**Reciprocal-root law for chlorine etching of silicon**

Let Cl₂ adsorb on a silicon surface at the rate A(1 − θ)² per site, and let SiCl₂ leave it at the rate kD θ² per site, where θ is the fraction of sites that carry a chlorine atom. The steady etch rate E, counted in silicon atoms removed per site and per unit time, then obeys

1/√E = 1/√A + 1/√kD.

The law joins a regime limited by the supply of chlorine to a regime limited by desorption. Its square roots come from the second order of both surface steps, as the derivation shows.

**1. Premises and conventions**

(a) The surface has Ns sites per unit area. Each site is either free or holds one Cl atom.

(b) Cl₂ adsorbs dissociatively on two neighbouring free sites, so each adsorption event fills two sites.

(c) Two neighbouring Cl atoms combine with one silicon atom and leave as SiCl₂. Each desorption event removes one silicon atom and two chlorine atoms.

(d) The removal of a silicon atom uncovers a free site of the same kind. Ns therefore stays constant while the surface recedes.

(e) Chlorine is distributed at random over the sites. A neighbouring pair is then free with probability (1 − θ)² and filled with probability θ².

(f) No other process changes the coverage. Chlorine does not return to the gas as Cl₂, SiCl₂ does not readsorb, and the N₂ carrier does not occupy sites.

(g) At fixed temperature and fixed Cl₂ pressure, A and kD are positive and do not depend on θ.

Both rate constants count events per site, not per pair and not per chlorine atom. If each site has z neighbours, there are z/2 pairs per site. With an adsorption rate w on each free pair and a desorption rate κ from each filled pair, the constants are A = zw/2 and kD = zκ/2. The pair count is thereby contained in A and kD.

**2. The chlorine balance**

The number of adsorbed Cl atoms per unit area is Nsθ. Adsorption adds two atoms per event, at Ns A(1 − θ)² events per unit area and time. Desorption removes two atoms per event, at Ns kD θ² events per unit area and time. Hence

d(Nsθ)/dt = 2Ns A(1 − θ)² − 2Ns kD θ².

Because Ns is constant, division by it gives

dθ/dt = 2[A(1 − θ)² − kD θ²].  (1)

The bracket equals A > 0 at θ = 0 and −kD < 0 at θ = 1. Its derivative with respect to θ is −2[A(1 − θ) + kD θ], which is negative throughout 0 ≤ θ ≤ 1. The bracket therefore falls steadily and passes through zero at a single coverage θs between 0 and 1. Below θs the coverage rises, and above θs it falls, so this steady state is stable.

**3. The steady state and the law**

Setting dθ/dt = 0 in (1) removes the common factor 2 and leaves

A(1 − θs)² = kD θs².  (2)

The left side is the number of Cl₂ molecules taken up per site and unit time. The right side is the number of SiCl₂ molecules released. Each released molecule carries one silicon atom, so both sides equal the etch rate:

E = A(1 − θs)² and E = kD θs².  (3)

Since 0 < θs < 1, both 1 − θs and θs are positive. The positive square roots of the two relations in (3) are

√(E/A) = 1 − θs and √(E/kD) = θs.  (4)

Adding them eliminates the coverage:

√(E/A) + √(E/kD) = 1.

Division by √E gives the reciprocal-root law,

1/√E = 1/√A + 1/√kD.  (5)

Solving (5) for E, and solving the square root of (2) for θs, gives the explicit forms

E = A kD/(√A + √kD)² = A/(1 + √(A/kD))²,  (6)

θs = √A/(√A + √kD) = 1/(1 + √(kD/A)).  (7)

The etch rate as a receding thickness follows from the number density n of silicon atoms in the crystal. Per unit area and time, Ns E atoms leave, and a layer of thickness dz contains n dz atoms per unit area. The surface thus recedes at the speed

V = Ns E/n.  (8)

**4. Approach to the steady state**

Equation (1) can be integrated for a surface that is free of chlorine at t = 0. Define u = θ/(1 − θ). Then du/dt = (dθ/dt)/(1 − θ)², and (1) becomes

du/dt = 2(A − kD u²).

With u = √(A/kD) q this reads

dq/dt = 2√(A kD) (1 − q²), q(0) = 0.

Separating the variables and integrating gives artanh q = 2√(A kD) t, so that

q = tanh(2√(A kD) t).

Returning to θ = u/(1 + u) yields

θ(t) = √A q/(√kD + √A q).  (9)

As t grows, q tends to 1 and (9) tends to the steady coverage (7). The remaining difference is 1 − q = 2/(exp(4√(A kD) t) + 1), which at late times decays as exp(−t/τ) with

τ = 1/(4√(A kD)).  (10)

The same time follows from the slope of (1) at θs. Inserting (7) gives

−4[A(1 − θs) + kD θs] = −4(A√kD + kD√A)/(√A + √kD) = −4√(A kD).

The steady law (5) thus describes the surface after a time long compared with τ, provided that temperature and pressure are held constant.

**5. The two regimes and the crossover**

Supply-limited regime. For A/kD → 0, expansion of (6) gives

E = A[1 − 2√(A/kD) + …].

The coverage (7) tends to zero, and nearly every site is free to take up chlorine. The etch rate tends to A.

Desorption-limited regime. Equation (6) is unchanged when A and kD are interchanged. For kD/A → 0 it therefore gives

E = kD[1 − 2√(kD/A) + …].

The coverage tends to one, and the etch rate tends to kD.

The first correction in each regime is proportional to the square root of the small ratio. Let M be the smaller and G the larger of the two constants. Then (6) reads E = M/(1 + √(M/G))². Because 0 < M/G ≤ 1, the etch rate lies in the interval

M/4 ≤ E < M.

The lower bound is reached at A = kD, where half of the sites are covered and each of the two pair probabilities equals 1/4.

A comparison with first-order steps shows what the pair requirement changes. If adsorption ran at A(1 − θ) and desorption at kD θ, the steady rate E₁ would satisfy E₁/A + E₁/kD = 1, or

1/E₁ = 1/A + 1/kD.

Squaring (5) gives instead

1/E = 1/A + 1/kD + 2/√(A kD).

The additional positive term makes E smaller than E₁ for the same constants. At A = kD the two rates are A/4 and A/2.

How far does the etch rate stay below the smaller of the two constants as the surface passes from one regime to the other? The plot shows E and E₁, both divided by kD, against A/kD, together with the limit M/kD. Both rates fall furthest below the limit at A = kD, and E approaches it more slowly than E₁ on either side, so the pair requirement widens the crossover.

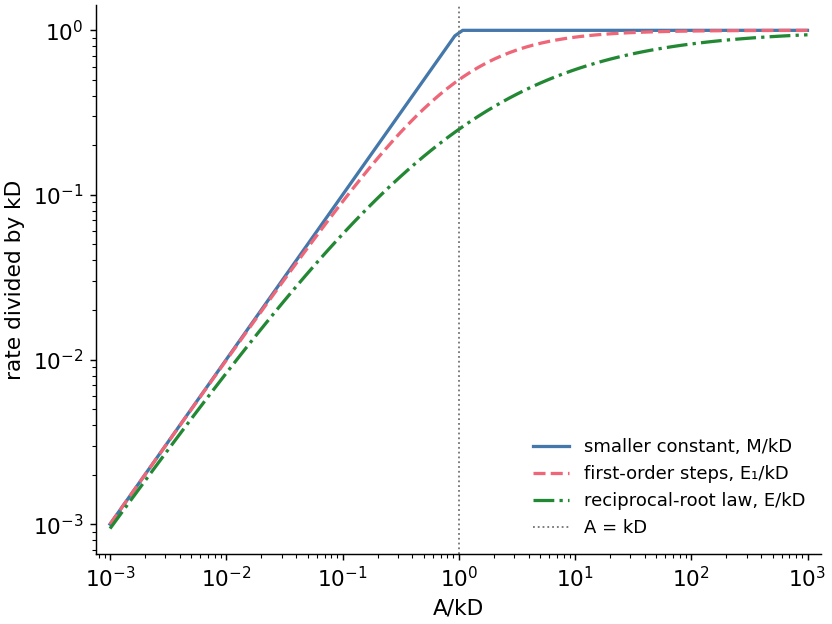

**6. Supply constant and pressure dependence**

Let p be the partial pressure of Cl₂ in the gas directly above the surface, and let this gas be ideal and have the surface temperature T. Its number density is p/(kB T). For a Maxwell distribution of the velocity component v normal to the surface, the flux of molecules of mass m towards the surface is

J = [p/(kB T)] ∫₀^∞ v √(m/(2π kB T)) exp(−mv²/(2kB T)) dv.

The integral equals √(kB T/(2πm)), so

J = p/√(2πm kB T).

Let s₀ be the probability that a molecule striking a chlorine-free surface adsorbs. By premise (e), this probability becomes s₀(1 − θ)² at coverage θ. Division of the adsorbed flux by Ns gives the rate per site, and comparison with A(1 − θ)² yields

A = s₀ p/(Ns √(2πm kB T)).  (11)

At fixed T, with s₀ independent of pressure, A = αp with a constant α. Equation (5) becomes

1/√E = 1/√kD + (1/√α)(1/√p).

A plot of 1/√E against 1/√p is therefore a straight line. Its intercept gives kD, and its slope gives α.

The local reaction order in Cl₂ is the logarithmic derivative of E with respect to p. From ln E = ln A − 2 ln(1 + √(A/kD)),

∂ln E/∂ln A = 1 − √(A/kD)/(1 + √(A/kD)) = 1/(1 + √(A/kD)) = 1 − θs.

Since A is proportional to p, the reaction order is 1 − θs, the fraction of free sites. It falls from one in the supply-limited limit to zero in the desorption-limited limit. In the same way,

∂ln E/∂ln kD = √(A/kD)/(1 + √(A/kD)) = θs.

**7. Temperature dependence**

Take kD = ν exp(−Ed/(kB T)), with ν and the desorption energy Ed independent of temperature. Let s₀ and Ns also be independent of temperature, and hold p fixed. Define the apparent activation energy as Ea = −dln E/dβ, where β = 1/(kB T).

Equation (11) makes A proportional to √β, so −dln A/dβ = −kB T/2. For desorption, −dln kD/dβ = Ed. Weighting these two contributions with the logarithmic derivatives of Section 6 gives

Ea = θs Ed − (1 − θs) kB T/2.  (12)

The coverage thus sets how much of the desorption energy appears in the temperature dependence of the etch rate.

**8. Numerical illustration: Cl₂ in N₂**

Consider a model silicon surface at 650 °C, or T = 923.15 K, under Cl₂ in N₂ at a total pressure of 10 Torr. The Cl₂ mole fraction directly above the surface is assumed to be 10⁻⁴, which makes p = 0.133 Pa. The molecular mass is m = 70.9 amu.

The remaining parameters are also assumed:

- site density Ns = 7 × 10¹⁴ cm⁻²
- crystal number density n = 5 × 10²² cm⁻³
- adsorption probability on the free surface s₀ = 0.1
- desorption prefactor ν = 10¹³ s⁻¹
- desorption energy Ed = 2.2 eV

The results below belong to this model.

Step 1: the rate constants. The incident flux is J = 1.37 × 10¹⁷ cm⁻² s⁻¹. Equation (11) and the Arrhenius expression give

A = 19.6 s⁻¹ and kD = 9.76 s⁻¹.

Step 2: the etch rate. The two terms of the law are

1/√A = 0.2258 s^½ and 1/√kD = 0.3201 s^½.

Their sum is 1/√E = 0.5459 s^½, and hence

E = 3.36 s⁻¹.

By (8), the surface recedes at V = 28.2 nm/min.

Step 3: the state of the surface. Equation (7) gives θs = 0.586. More than half of the sites are covered because A exceeds kD. The reaction order in Cl₂ is 1 − θs = 0.414, and (12) gives an apparent activation energy of 1.27 eV. The relaxation time (10) is τ = 18.1 ms.

In this model, desorption contributes the larger term to 1/√E, while the supply term still lowers the etch rate below kD. The surface lies between the two limiting regimes, at an etch rate of 28.2 nm/min.